# Cooling ramp that flattens a diffusion-limited wafer profile

**Problem.** Circular substrates of radius $R$ stand coaxially in a hot-wall low-pressure reactor, separated by gaps of width $d$. The precursor diffuses from the rim into each gap and is consumed on the way, so an isothermal substrate receives a film that is thicker at the edge than at the centre. Find the steady cooling rate $B$ that makes the centre hot enough to cancel this profile to leading order at every radius. Evaluate it for a model of oxide deposition from tetraethoxysilane (TEOS) on fused quartz substrates.

## Premises and conventions

**Gas**

1. The precursor has mole fraction $x(r)$, with the value $x_R$ at the rim, $r=R$. Total pressure is uniform. Transport is by radial diffusion with molar flux $J=-nD\,dx/dr$, where $n$ is the total molar density and $D$ the diffusion coefficient. Convection and thermal diffusion are left out, and $nD$ is taken as constant.
2. Both faces of a gap consume precursor at the molar rate $\kappa(T)\,x$ per unit area, with $\kappa\propto e^{-E_a/(R_gT)}$. Thus $E_a$ is the activation energy at fixed mole fraction and pressure, and $R_g$ is the gas constant. The local growth rate is proportional to $\kappa x$.
3. The rate constant in velocity units is $k=\kappa/n$, taken at the rim temperature. With $kd/D\ll1$, $x$ is treated as uniform across the gap.
4. The gas is in a steady state at each instant of the ramp.

**Substrate**

5. Thermal conductivity $K$, density $\rho$ and specific heat $c_p$ are constant. Heat leaves through the rim alone: no net heat crosses the faces, and reaction heat is left out. The temperature then depends on $r$ and time $t$.
6. The rim temperature falls at the constant rate $B>0$, and the ramp has lasted long enough for the radial temperature differences to be steady. Step 5 gives the time this takes.

**Small parameter.** Depletion is weak:

$$P\equiv\frac{kR^2}{2Dd}\ll1 .$$

Write $\xi=r/R$ and $u=1-\xi^2$, so that $u=1$ at the centre and $u=0$ at the rim. The symbol $T$ without an argument denotes the rim temperature at which $B$ is evaluated.

## Step 1: precursor profile

Consider the ring of gap between $r$ and $r+dr$. Precursor crosses the cylindrical area $2\pi r d$ and is consumed on two faces, each of area $2\pi r\,dr$. The balance is

$$-\frac{d}{dr}\left(2\pi r d\,J\right)=2\,(2\pi r)\,\kappa x .$$

Inserting $J$ and dividing by $2\pi r$ gives

$$nDd\,\frac1r\frac{d}{dr}\left(r\frac{dx}{dr}\right)=2\kappa x .$$

In terms of $\xi$ and $P$ this is

$$\frac1\xi\frac{d}{d\xi}\left(\xi\frac{dx}{d\xi}\right)=4P\,\frac{\kappa(T(r))}{\kappa(T)}\,x. \tag{1}$$

At order $P^0$ the right side vanishes, and the solution that is regular at the centre is $x=x_R$. The temperature difference sought must offset a depletion of order $P$, so $\kappa(T(r))/\kappa(T)=1+O(P)$. To first order, the right side of (1) is therefore $4Px_R$. One integration gives

$$\xi\frac{dx}{d\xi}=2Px_R\,\xi^2+C .$$

Regularity at $\xi=0$ requires $C=0$. A second integration with $x(1)=x_R$ yields

$$\frac{x}{x_R}=1-Pu+O(P^2). \tag{2}$$

The isothermal growth rate at the centre is thus lower than at the rim by the fraction $P$, to leading order.

## Step 2: temperature profile during the ramp

Heat conduction in the substrate obeys

$$\rho c_p\frac{\partial T}{\partial t}=K\,\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial T}{\partial r}\right).$$

When the radial differences are steady, every point cools at the rim's rate, so $\partial T/\partial t=-B$. Integrating once, with zero gradient at the centre,

$$r\frac{\partial T}{\partial r}=-\frac{\rho c_pB}{2K}r^2 .$$

Integrating from $r$ to the rim,

$$T(r,t)-T(R,t)=\Delta T_c\,u,\qquad \Delta T_c=\frac{\rho c_pBR^2}{4K}. \tag{3}$$

For cooling, $B>0$ and the centre is hotter than the rim. Profile (3) has the same radial shape $u$ as the depletion in (2).

## Step 3: cancellation

Expanding the Arrhenius factor about the rim temperature gives

$$\frac{\kappa(T(r))}{\kappa(T)}=1+\frac{E_a\Delta T_c}{R_gT^2}\,u+O(P^2).$$

Let $G$ be the local growth rate. Multiplying by (2),

$$\frac{G(r)}{G(R)}=1+\left(\frac{E_a\Delta T_c}{R_gT^2}-P\right)u+O(P^2).$$

The bracket does not contain $r$. Setting it to zero removes the first-order profile at every radius at once:

$$\frac{E_a}{R_gT^2}\,\frac{\rho c_pBR^2}{4K}=\frac{kR^2}{2Dd}.$$

The factor $R^2$ cancels, and

$$\boxed{B=\frac{2kKR_gT^2}{D\,d\,E_a\,\rho c_p}} \tag{4}$$

The required rate does not depend on the radius, the substrate thickness or $x_R$. The centre excess does depend on the radius: $\Delta T_c=P\,R_gT^2/E_a$ grows as $R^2$.

**Check of units.** $K/(\rho c_p)$ is in m²/s, $k/(Dd)$ in 1/m², and $R_gT^2/E_a$ in K. Their product is in K/s.

## Step 4: what remains at second order

With (4) in force, the first-order parts of $\kappa$ and $x$ cancel in the product $\kappa x$. The right side of (1) is then $4Px_R[1+O(P^2)]$, so (2) holds up to a correction of order $P^3$.

Let $g=R_gT/E_a$. Since $\Delta T_c/T=gP$, the Arrhenius exponent is

$$\frac1g\left(1-\frac{1}{1+gPu}\right)=\frac{Pu}{1+gPu}=Pu-gP^2u^2+O(P^3).$$

Therefore

$$\frac{G(r)}{G(R)}=(1-Pu)\exp\left(\frac{Pu}{1+gPu}\right)+O(P^3)=1-\left(\frac12+g\right)P^2u^2+O(P^3). \tag{5}$$

A second-order dip at the centre remains. Relative to the isothermal dip $P$, its size is $(\tfrac12+g)P$.

## Step 5: how long the ramp must run before deposition

Let the substrate be isothermal when the ramp starts at $t=0$, and let $a=K/(\rho c_p)$. The deviation $v$ of the temperature from the steady form (3) obeys the heat equation without a source, vanishes at the rim, and starts as $v=-\Delta T_c\,u$. Expand $u$ in the functions $J_0(j_m\xi)$, where $j_m$ is the $m$th positive zero of the Bessel function $J_0$. Integration by parts gives

$$\int_0^1(1-\xi^2)\,\xi J_0(j_m\xi)\,d\xi=\frac{2J_2(j_m)}{j_m^2}=\frac{4J_1(j_m)}{j_m^3},$$

where the last step uses $J_2(j_m)=2J_1(j_m)/j_m-J_0(j_m)$ and $J_0(j_m)=0$. Division by the norm $\int_0^1\xi J_0^2(j_m\xi)\,d\xi=J_1^2(j_m)/2$ gives the coefficients, and

$$v=-\Delta T_c\sum_m\frac{8}{j_m^3J_1(j_m)}\,J_0(j_m\xi)\,e^{-aj_m^2t/R^2}.$$

The slowest term decays with the time constant $t_1=R^2/(aj_1^2)$. Deposition should start after several $t_1$. Unlike $B$, this waiting time grows as $R^2$.

## Step 6: from growth rate to film thickness

Equation (4) cancels the growth-rate profile at one rim temperature $T$. Let this be the rim temperature halfway through a deposition of duration $\tau$, with $x_R$ constant. At the scaled time $s$, running from $-\tfrac12$ to $\tfrac12$, the rim temperature is $T_s=T-B\tau s$. With $q(s)=\kappa(T_s)/\kappa(T)$, the first-order profile is $N(s)\,u$, where

$$N(s)=P\left[\left(\frac{T}{T_s}\right)^2-q(s)\right].$$

The first term is the thermal gain at fixed $\Delta T_c$, and the second is the depletion at the current rate constant. The thickness profile is the average of $N$ weighted by the rim growth rate:

$$\overline N=\frac{\int_{-1/2}^{1/2}q(s)\,N(s)\,ds}{\int_{-1/2}^{1/2}q(s)\,ds}. \tag{6}$$

Since $N(0)=0$, the part of $qN$ linear in $B\tau$ is odd in $s$ and integrates to zero. The thickness is therefore flat to leading order if $E_aB\tau/(R_gT^2)\ll1$, and $\overline N$ is of second order in the temperature drop $B\tau$.

## Numerical illustration

The model represents TEOS oxide growing on fused quartz substrates at a rim temperature of 973 K, that is 700 °C, halfway through deposition. Entries marked "assumed" are model parameters, so the results belong to this model.

| Quantity | Value | Status |
|---|---|---|
| radius $R$ | 75 mm | given |
| gap $d$ | 6 mm | given |
| ramp before deposition | 7200 s | given |
| deposition time $\tau$ | 2400 s | given |
| rate constant $k$ | 0.002 m/s | assumed |
| diffusion coefficient $D$ | 0.05 m²/s | assumed |
| activation energy $E_a$ | 190 kJ/mol | assumed |
| conductivity $K$ | 2 W/(m K) | assumed |
| density $\rho$ | 2200 kg/m³ | assumed |
| specific heat $c_p$ | 1100 J/(kg K) | assumed |

**Depletion.** The small parameter is $P=$ 0.0187. Without a ramp, the centre film is thinner than the rim film by 1.88 % to leading order. The ratio $kd/D$ is 2.40 × 10⁻⁴, in accordance with premise 3.

**Required centre excess.** A temperature change of $R_gT^2/E_a=$ 41.4 K changes the exponent by one unit to first order. Multiplication by $P$ gives $\Delta T_c=$ 0.777 K.

**Cooling rate.** Equation (4) gives

$$B=\text{4.57 × 10⁻⁴}\ \text{K/s},$$

or 1.64 K per hour.

The plot below shows how the mole fraction (2), the Arrhenius factor and their product, the growth rate, deviate from their rim values at this cooling rate, with the rim at 973 K and the radial temperature differences steady. The rise of $\kappa$ towards the centre nearly mirrors the fall of $x$ at every radius, so the growth rate at the centre is only 0.019 % below that at the rim.

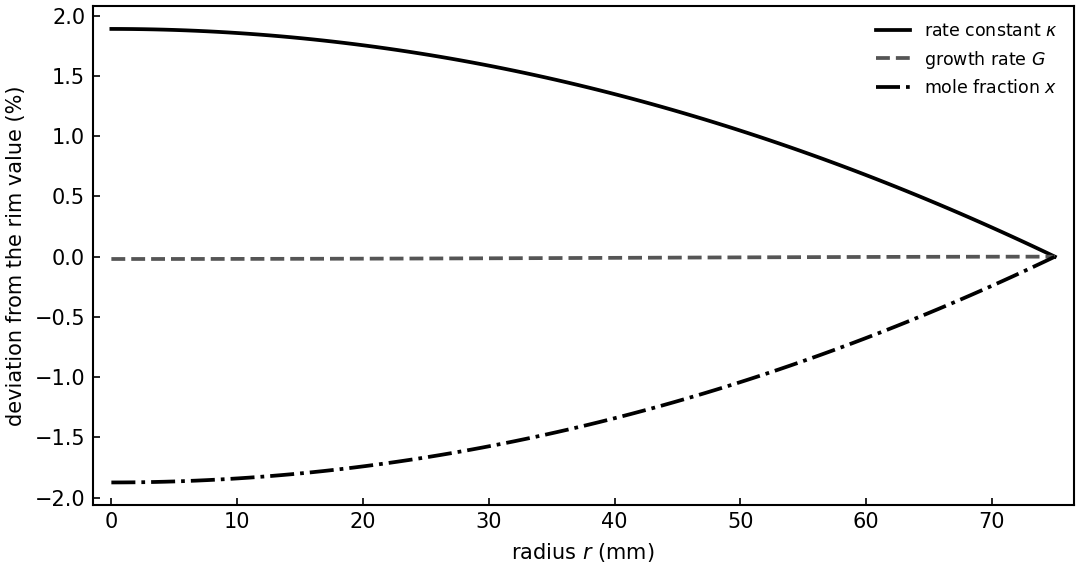

**Schedule.** The slowest thermal time constant is $t_1=$ 1180 s. After the stated ramp before deposition, the slowest term leaves 0.244 % of the centre excess still to develop. The rim temperature must be 976.8 K at the start of the ramp, and it falls by 1.10 K during deposition.

**Remaining errors within the model.** Each is given as a fraction of the isothermal centre dip $P$:

| Source | Fraction of the original dip |
|---|---|
| second order in depletion, equation (5) | 1.02 % |
| unfinished thermal transient at the start of deposition | 0.244 % |
| drift of the rim temperature during deposition, equation (6) | 0.00896 % |

**Answer.** For this model, cooling the rim at 1.64 K per hour holds the centre 0.777 K above the rim and cancels the leading-order edge-thick profile at every radius.